Dear colleague,

For the field ionisation of your D⁻ centre in silicon, I treat the outer electron as bound by a zero-range well, first in one dimension. I use effective-mass units: $\hbar=m^*=1$, energies in $E^*=E_h(m^*/m_e)/\varepsilon^2$, lengths in $a^*=a_0\,\varepsilon\, m_e/m^*$. With $F>0$ the force on the electron,

$$H=-\tfrac12\frac{d^2}{dx^2}-\kappa\,\delta(x)-Fx .$$

At $F=0$ the level is $-\kappa^2/2$. Define $\xi=-(2F)^{1/3}(x+E/F)$ and $\xi_0=\xi(0)=-2E/(2F)^{2/3}$. Away from the well $\psi_{\xi\xi}=\xi\psi$; at the well $\psi$ is continuous and $\psi'(0^+)-\psi'(0^-)=-2\kappa\psi(0)$.

**Wrong attempt**

1. Uphill, $\psi=A\,\mathrm{Ai}(\xi)$.
2. Downhill, $\psi=B\,\mathrm{Ai}(\xi)$.
3. If $\mathrm{Ai}(\xi_0)\ne0$, continuity gives $A=B$. The slope then has no jump, which contradicts $\kappa\psi(0)\neq0$. Hence $\mathrm{Ai}(\xi_0)=0$.
4. The first zero, $\xi_0=-a_1$ with $a_1=$ 2.338, gives the lowest energy $E=\tfrac12a_1(2F)^{2/3}$ and $\Gamma=0$.

**Symptom**

The energy is positive and independent of $\kappa$. As $F\to0$ it tends to $0$, not to $-\kappa^2/2$.

**Faulty line**

Line 2 is at fault. Downhill, $\xi\to-\infty$, where $\mathrm{Ai}$ is a standing wave. With time factor $e^{-iEt}$, the outgoing wave is

$$\mathrm{Bi}(\xi)+i\,\mathrm{Ai}(\xi)\sim\frac{e^{i(\frac23|\xi|^{3/2}+\pi/4)}}{\sqrt\pi\,|\xi|^{1/4}} .$$

**Mended derivation**

Match $\mathrm{Ai}$ uphill to $\mathrm{Bi}+i\,\mathrm{Ai}$ downhill. The Wronskian $\mathrm{Ai}\,\mathrm{Bi}'-\mathrm{Ai}'\,\mathrm{Bi}=1/\pi$ turns the jump condition into

$$\kappa G=1,\qquad G=\frac{2\pi}{(2F)^{1/3}}\,\mathrm{Ai}(\xi_0)\,[\mathrm{Bi}(\xi_0)+i\,\mathrm{Ai}(\xi_0)] .$$

Continued to complex $E=E_r-i\Gamma/2$, this is the pole equation. Let $k=\sqrt{-2E}$. For $F\ll k^3$, the large-$\xi_0$ forms $\mathrm{Ai}\,\mathrm{Bi}\simeq[1+5/(32\xi_0^3)]/(2\pi\sqrt{\xi_0})$ and $\mathrm{Ai}^2\simeq e^{-\frac43\xi_0^{3/2}}/(4\pi\sqrt{\xi_0})$ give

$$G\simeq\frac1k\left[1+\frac{5F^2}{8k^6}+\frac i2e^{-2k^3/(3F)}\right].$$

Solving for $k$ to leading order in the real and imaginary parts separately, and using $E=-k^2/2$,

$$E_r\simeq-\frac{\kappa^2}{2}-\frac{5F^2}{8\kappa^4},\qquad \Gamma_{1D}\simeq\kappa^2e^{-2\kappa^3/(3F)} .$$

In three dimensions a transverse wave vector $q$ replaces $k^2$ by $k^2+q^2$ in $G$. The zero-range condition $\psi\propto1/r-\kappa$ at small $r$ becomes

$$k-\kappa=\int_0^\infty q\,dq\left[G\big(\sqrt{k^2+q^2}\big)-\frac1{\sqrt{k^2+q^2}}\right]\simeq\frac{F^2}{8\kappa^5}+\frac{iF}{4\kappa^2}e^{-2\kappa^3/(3F)} .$$

The imaginary part uses $(k^2+q^2)^{3/2}\simeq k^3+\tfrac32kq^2$ in the exponent. Thus

$$\Gamma_{3D}\simeq\frac{F}{2\kappa}e^{-2\kappa^3/(3F)} .$$

**Size of the error**

I take $\varepsilon=$ 11.7 (compiled value, Ioffe Institute, 300 K), an assumed isotropic mass ratio $m^*/m_e=$ 0.3, and an assumed $\kappa=$ 0.25. A field of 300 V/cm in the crystal then gives $F=$ 0.00104 and $F/\kappa^3=$ 0.0664.

| Model result | Wrong | Mended |
|---|---|---|
| 1D energy (meV) | 1.13 | −1.87 |
| 1D width (meV) | 0 | 1.64 × 10⁻⁴ |

The slip raises the one-dimensional energy by 3.01 meV. For the three-dimensional centre, the mended width is 5.44 × 10⁻⁶ meV and the lifetime $\hbar/\Gamma_{3D}$ is 121 ns; carrying over the false zero width would make that lifetime infinite.

Compared with the one-dimensional model, the three-dimensional centre has the smaller width at every field plotted; both curves are the mended weak-field formulas, with $\varepsilon=$ 11.7, $m^*/m_e=$ 0.3 and $\kappa=$ 0.25 held fixed. Both widths rise by orders of magnitude with the field, while their ratio $\Gamma_{3D}/\Gamma_{1D}=F/(2\kappa^3)$ changes only linearly and is 0.0332 at 300 V/cm.

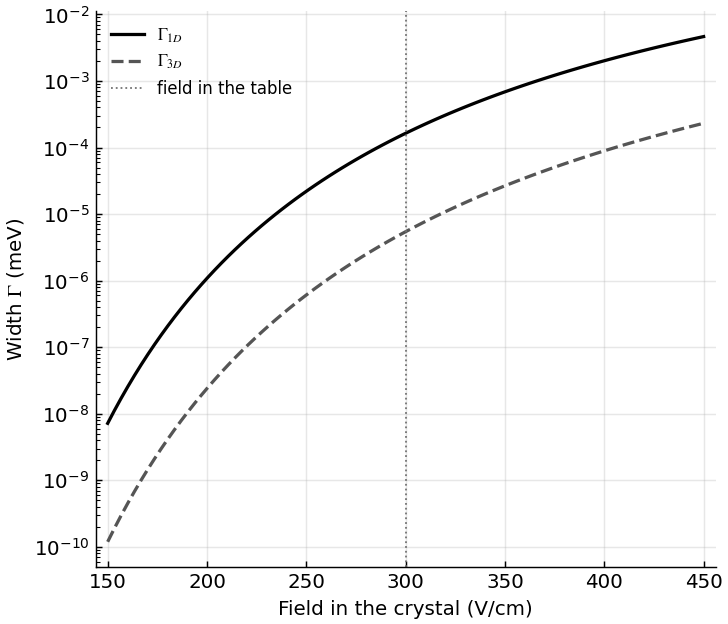

